\section*{What does the Lorentz--Lorenz porosity formula assume about the field inside the film?}

\textbf{Question.} I am modelling a porous carbon-doped oxide deposited by plasma-enhanced CVD. My model has empty pores, an assumed skeleton permittivity $k_s=3.0$ and an assumed film permittivity $k=2.5$. The Lorentz--Lorenz mixing rule for a pore volume fraction $P$,
\begin{equation}
\frac{k-1}{k+2}=(1-P)\,\frac{k_s-1}{k_s+2},
\label{eq:LL}
\end{equation}
has the solution
\begin{equation}
P_0=1-\frac{(k-1)(k_s+2)}{(k+2)(k_s-1)},
\label{eq:P0}
\end{equation}
which gives me a porosity of 16.7\%. The shape of the pores appears nowhere in this formula. Which assumption removes it, what is the first correction without that assumption, and how far does it move my porosity? Does the correction go away if the pores are dilute?

\bigskip

\textbf{Answer.} The rule assumes that the Lorentz field averaged over the skeleton equals the Lorentz field averaged over the whole film. Without that assumption the porosity is at least $P_0$, and the first correction depends on the geometry through a single number $\zeta$ between 0 and 1. In your model the first correction is $\zeta$ times 4.44 percentage points. Relative to $P_0$, it does not vanish for dilute spherical pores.

\subsection*{Premises and notation}

I use SI units and electrostatics without free charge. The skeleton is a linear, lossless, isotropic continuum with the same relative permittivity $k_s>1$ everywhere, and the pores have relative permittivity 1. The structure is statistically homogeneous and isotropic, and I treat the film as an unbounded medium, which means taking the limit in which the pores are small compared with its thickness. All these premises are kept throughout.

Let $\theta(\mathbf r)$ be 1 in the skeleton and 0 in the pores, so that $\theta^2=\theta$. Angle brackets denote the volume average, and the skeleton fraction is $\phi=\langle\theta\rangle=1-P$, with $0<P<1$. Two abbreviations will be needed:
\begin{equation}
\beta=\frac{k_s-1}{k_s+2},\qquad b=\frac{k-1}{k+2}.
\end{equation}
Here $0<\beta<1$, and Eq.~\eqref{eq:P0} reads $P_0=1-b/\beta$.

\subsection*{Where the assumption enters}

The polarisation at a point is $\mathbf p=\varepsilon_0(k_s-1)\,\theta\,\mathbf E$, where $\mathbf E$ is the electric field there. The film permittivity is defined by the averages, $\langle\mathbf p\rangle=\varepsilon_0(k-1)\langle\mathbf E\rangle$. Introduce a scaled polarisation $\mathbf u$ and the Lorentz field $\mathbf F$:
\begin{equation}
\mathbf u=\frac{\mathbf p}{3\varepsilon_0},\qquad \mathbf F=\mathbf E+\mathbf u .
\end{equation}
In the skeleton $\mathbf u=(k_s-1)\mathbf E/3$ and $\mathbf F=(k_s+2)\mathbf E/3$, while in the pores $\mathbf u=0$. The averages obey the same relations as the skeleton fields, with $k$ in place of $k_s$. Hence
\begin{equation}
\mathbf u=\beta\,\theta\,\mathbf F,\qquad \langle\mathbf u\rangle=b\,\langle\mathbf F\rangle .
\label{eq:local}
\end{equation}
Averaging the first relation and comparing it with the second gives
\begin{equation}
b\,\langle\mathbf F\rangle=\beta\phi\,\langle\mathbf F\rangle_s ,
\qquad
\langle\mathbf F\rangle_s=\frac{\langle\theta\,\mathbf F\rangle}{\phi},
\label{eq:mean}
\end{equation}
where $\langle\mathbf F\rangle_s$ is the average over the skeleton alone.

Up to here nothing has been used beyond the premises and definitions. The assumption is the next step,
\begin{equation}
\langle\mathbf F\rangle_s=\langle\mathbf F\rangle .
\label{eq:assume}
\end{equation}
It cancels the fields in Eq.~\eqref{eq:mean} and leaves $b=\beta\phi$, which is Eq.~\eqref{eq:LL}. In other words, the mixing rule takes the Lorentz field to be uncorrelated with the presence of material. Apart from the volume fraction, the geometry enters Eq.~\eqref{eq:mean} through that correlation, so this is the step at which the pore shape is lost.

\subsection*{Solving for the field instead}

Expand the fields in Fourier series in a periodic cell much larger than the pores. For a wave vector $\mathbf q\neq0$ with direction $\mathbf n$, the condition $\nabla\times\mathbf E=0$ makes $\mathbf E_{\mathbf q}$ parallel to $\mathbf n$. The condition $\nabla\cdot(\varepsilon_0\mathbf E+\mathbf p)=0$ then gives $\mathbf E_{\mathbf q}=-3\mathbf n(\mathbf n\cdot\mathbf u_{\mathbf q})$. Adding $\mathbf u_{\mathbf q}$, we get
\begin{equation}
\mathbf F_{\mathbf q}=T_{\mathbf q}\mathbf u_{\mathbf q},\qquad T_{\mathbf q}=1-3\,\mathbf n\mathbf n^{\mathsf T}.
\label{eq:T}
\end{equation}
Let $T$ be the operator that multiplies each Fourier component with $\mathbf q\neq0$ by this matrix and removes the component with $\mathbf q=0$. It is self-adjoint in the scalar product $\langle\mathbf v\cdot\mathbf w\rangle$. Its eigenvalues are $-2$ for longitudinal fields, $1$ for transverse fields and $0$ for constant fields.

The problem is linear, so I scale the fields to make $\langle\mathbf F\rangle$ a unit vector $\mathbf e$. Then $\mathbf F=\mathbf e+T\mathbf u$. Since $\mathbf u=\theta\mathbf u$, the first relation in Eq.~\eqref{eq:local} becomes
\begin{equation}
(1-\beta A)\,\mathbf u=\beta\,\theta\mathbf e,\qquad A=\theta\,T\,\theta .
\end{equation}
The operator $A$ is self-adjoint too. Multiplication by $\theta$ cannot increase the mean square of a field, so the spectrum of $A$ lies between $-2$ and $1$. The spectrum of $1-\beta A$ therefore lies between $1-\beta$ and $1+2\beta$. Both limits are positive, so the inverse exists, and
\begin{equation}
b=\langle\mathbf e\cdot\mathbf u\rangle
=\beta\,\bigl\langle\theta\mathbf e\cdot(1-\beta A)^{-1}\theta\mathbf e\bigr\rangle .
\end{equation}

Now insert the identity
\begin{equation}
(1-\beta A)^{-1}=1+\beta A+\beta^2A\,(1-\beta A)^{-1}A ,
\end{equation}
and define $\mathbf h=T(\theta\mathbf e)$, so that $A(\theta\mathbf e)=\theta\mathbf h$. The field $\mathbf h$ is the fluctuation of the Lorentz field that a uniformly polarised skeleton with $\mathbf u=\theta\mathbf e$ would produce. It depends on the geometry and is independent of $k_s$. The result is
\begin{equation}
b=\beta\phi+\beta^2\langle\theta\,\mathbf e\cdot\mathbf h\rangle
+\beta^3\bigl\langle\theta\mathbf h\cdot(1-\beta A)^{-1}\theta\mathbf h\bigr\rangle .
\label{eq:three}
\end{equation}
The first term is the Lorentz--Lorenz rule, and the other two are what Eq.~\eqref{eq:assume} discards.

\subsection*{The first correction}

By Parseval's theorem the Fourier weights of the structure add up to its variance:
\begin{equation}
\sum_{\mathbf q\neq0}|\theta_{\mathbf q}|^2=\langle\theta^2\rangle-\langle\theta\rangle^2=\phi P .
\end{equation}
Statistical isotropy spreads these weights evenly over the directions $\mathbf n$. With $\mu=\mathbf n\cdot\mathbf e$, the directional average of $\mu^2$ is $1/3$. Using Eq.~\eqref{eq:T} and its square, $T_{\mathbf q}^2=1+3\,\mathbf n\mathbf n^{\mathsf T}$, we find
\begin{align}
\langle\theta\,\mathbf e\cdot\mathbf h\rangle&=\sum_{\mathbf q\neq0}|\theta_{\mathbf q}|^2(1-3\mu^2)=0,
\label{eq:zero}\\
\langle|\mathbf h|^2\rangle&=\sum_{\mathbf q\neq0}|\theta_{\mathbf q}|^2(1+3\mu^2)=2\phi P .
\label{eq:two}
\end{align}
Equation~\eqref{eq:zero} removes the $\beta^2$ term, so the mixing rule is correct through second order in $\beta$ for any isotropic structure.

Equation~\eqref{eq:two} fixes the total mean square of $\mathbf h$, but the last term of Eq.~\eqref{eq:three} involves the part of it that lies in the skeleton. Call that share
\begin{equation}
\zeta=\frac{\langle\theta\,|\mathbf h|^2\rangle}{\langle|\mathbf h|^2\rangle},\qquad 0\le\zeta\le1 .
\end{equation}
The field $\theta\mathbf h$ then has mean square $2\phi P\zeta$. The limits on the spectrum of $1-\beta A$ turn Eq.~\eqref{eq:three} into
\begin{equation}
b=\beta\phi+2\zeta\lambda\,\beta^3\phi P,
\qquad
\frac{1}{1+2\beta}\le\lambda\le\frac{1}{1-\beta},
\label{eq:b}
\end{equation}
where the factor $\lambda$ collects all higher orders and tends to 1 as $\beta\to0$. Dividing by $\beta$ and using $b/\beta=1-P_0$ gives
\begin{equation}
P-P_0=2\zeta\lambda\,\beta^2P(1-P).
\label{eq:shift}
\end{equation}
The right-hand side cannot be negative, so $P\ge P_0$, with equality when $\zeta=0$.

For a fixed geometry and small $\beta$ we have $\lambda=1+O(\beta)$ and $P=P_0+O(\beta^2)$. Substituting these on the right of Eq.~\eqref{eq:shift} yields the first correction:
\begin{equation}
\boxed{\;P=P_0+\delta P+O(\beta^3),\qquad \delta P=2\zeta\beta^2P_0(1-P_0).\;}
\label{eq:first}
\end{equation}

\subsection*{How the pore shape sets $\zeta$}

Take well separated, randomly oriented ellipsoidal pores, and work to lowest order in $P$. Since $T$ removes constants, $\mathbf h=-T[(1-\theta)\mathbf e]$, which is the Lorentz field of pores carrying the uniform polarisation $\mathbf u=-\mathbf e$.

Inside a uniformly polarised ellipsoid the electric field along principal axis $i$ is $-3L_iu_i$, where the depolarisation factors $L_i$ add up to 1. Inside a pore, therefore, $h_i=-(1-3L_i)e_i$. After averaging over orientations, the pores contribute $(P/3)\sum_i(1-3L_i)^2$ to $\langle|\mathbf h|^2\rangle$. The total is $2P$ to this order, and the rest belongs to the skeleton:
\begin{equation}
\zeta=1-\frac16\sum_{i=1}^{3}(1-3L_i)^2\qquad(P\to0).
\end{equation}
Spheres, with factors $(1/3,1/3,1/3)$, have $\zeta=1$. The limit of long circular channels, $(1/2,1/2,0)$, has $\zeta=3/4$. The limit of flat slits, $(0,0,1)$, has $\zeta=0$. Thus dilute slits satisfy the mixing rule, whereas dilute spheres give the largest first correction that $\zeta$ allows.

\subsection*{Two structures solved to all orders}

Consider a spherical core of radius $a$ and permittivity $k_c$ inside a concentric shell of outer radius $R$ and permittivity $k_m$, and put $f=(a/R)^3$. With $\vartheta$ the angle from the applied field, take the potential to be $-E_1(r-\gamma a^3/r^2)\cos\vartheta$ in the shell and $-E_1(1-\gamma)\,r\cos\vartheta$ in the core. It is continuous at $r=a$, and the normal displacement is continuous there if
\begin{equation}
\gamma=\frac{k_c-k_m}{k_c+2k_m}.
\end{equation}
At $r=R$ both quantities match those of a uniform field $E_1(1-\gamma f)$ in a surrounding medium of permittivity
\begin{equation}
k=k_m\,\frac{1+2\gamma f}{1-\gamma f}.
\label{eq:coated}
\end{equation}
Inserting the coated sphere into that medium changes neither the outside field nor the averages of field and displacement. Filling space isotropically with such spheres, of all sizes and equal $f$, therefore produces a composite with this permittivity.

\emph{Skeleton cores in empty shells} have $k_m=1$, $\gamma=\beta$ and $f=\phi$. Equation~\eqref{eq:coated} reduces to $b=\beta\phi$, so this structure has $\zeta=0$ and obeys Eq.~\eqref{eq:LL} at any porosity.

\emph{Empty cores in skeleton shells} have $k_m=k_s$, $\gamma=-\beta/(1+\beta)$ and $f=P$. Equation~\eqref{eq:coated} now gives
\begin{equation}
b=\frac{\beta\phi\,(1+\beta)}{1+\beta-2P\beta^2}
=\beta\phi+\frac{2\beta^3\phi P}{1+\beta-2P\beta^2}.
\label{eq:closed}
\end{equation}
This has the form of Eq.~\eqref{eq:b}, with $\zeta=1$ and $\lambda=1/(1+\beta-2P\beta^2)$. Solving it for the porosity of these closed spherical pores, which I call $P_c$, gives
\begin{equation}
P_c=\frac{P_0}{1-2\beta b/(1+\beta)} .
\label{eq:Pc}
\end{equation}

The Hashin--Shtrikman theorem states that the permittivity of a macroscopically isotropic mixture of two isotropic phases with positive permittivities lies between the values of these two coated-sphere structures at the same volume fractions. Both values decrease as $P$ increases, so for a given $k$
\begin{equation}
P_0\le P\le P_c .
\label{eq:bounds}
\end{equation}

\subsection*{The size of the correction in your model}

The assumed permittivities give $\beta=0.400$, $b=0.333$ and $P_0=16.7\%$. By Eq.~\eqref{eq:first} the first correction is $\zeta$ times 4.44 percentage points, which at $\zeta=1$ is 26.7\% of $P_0$ itself. An assumed $\zeta=0.75$, the dilute value for channels, gives 3.33 points. For the two solved structures the comparison is as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Structure & $\zeta$ & $P_0+\delta P$ & $P$ to all orders\\
\hline
Skeleton cores, empty shells & 0 & 16.7\% & 16.7\%\\
Empty cores, skeleton shells & 1 & 21.1\% & 20.6\%\\
\hline
\end{tabular}
\end{center}

For the closed spherical pores the full shift is 3.92 points. The first correction overshoots it by 0.523 points, an amount that the higher orders take back.

The assumption itself is violated by a smaller fraction than the porosity is. For the closed pores, Eq.~\eqref{eq:mean} shows that the mean Lorentz field in the skeleton exceeds the overall mean by the fraction $b/[\beta(1-P_c)]-1$, which is 4.94\%. This fraction equals $(P_c-P_0)/(1-P_c)$, so it measures the shift against the skeleton volume. Measured against the smaller quantity $P_0$, the same shift is 23.5\%.

Making the pores dilute does not remove this relative error. As $P\to0$ we have $b\to\beta$, and Eq.~\eqref{eq:Pc} gives
\begin{equation}
\frac{P_c}{P_0}\;\longrightarrow\;\frac{1+\beta}{1+\beta-2\beta^2},
\end{equation}
which is 1.30 for your skeleton. By Eq.~\eqref{eq:shift}, a small relative error at low porosity requires a small value of $\zeta\lambda\beta^2$, that is, a weak dielectric contrast or a geometry with small $\zeta$.

The relative shift $(P-P_0)/P_0$ is largest where the pores are most dilute, and for closed spherical pores it reaches 29.6\% as $P_0\to0$, compared with 23.5\% in your film. The plot shows it against $P_0$ at fixed $k_s=3.0$, to all orders from Eq.~\eqref{eq:Pc} and as the first correction of Eq.~\eqref{eq:first} with $\zeta$ held at 1 or at the assumed 0.75. The first correction with $\zeta=1$ lies above the full closed-pore result at every porosity between the two ends of the axis.

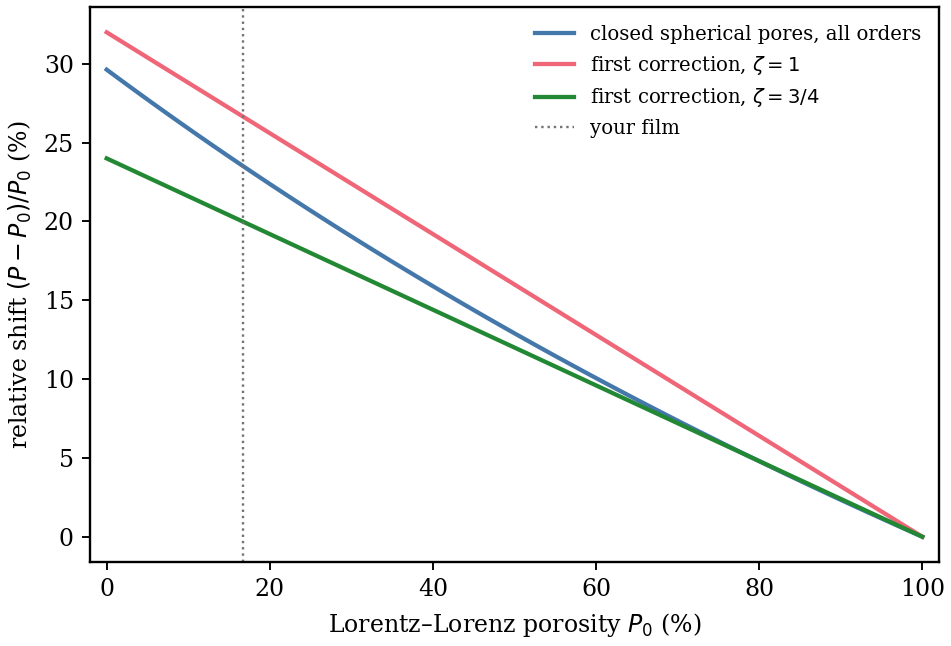

With isotropy as the sole information about the pore geometry, Eq.~\eqref{eq:bounds} places the porosity of your model film between 16.7\% and 20.6\%. Each end is reached by one of the two structures above, and the Lorentz--Lorenz value is the lower end.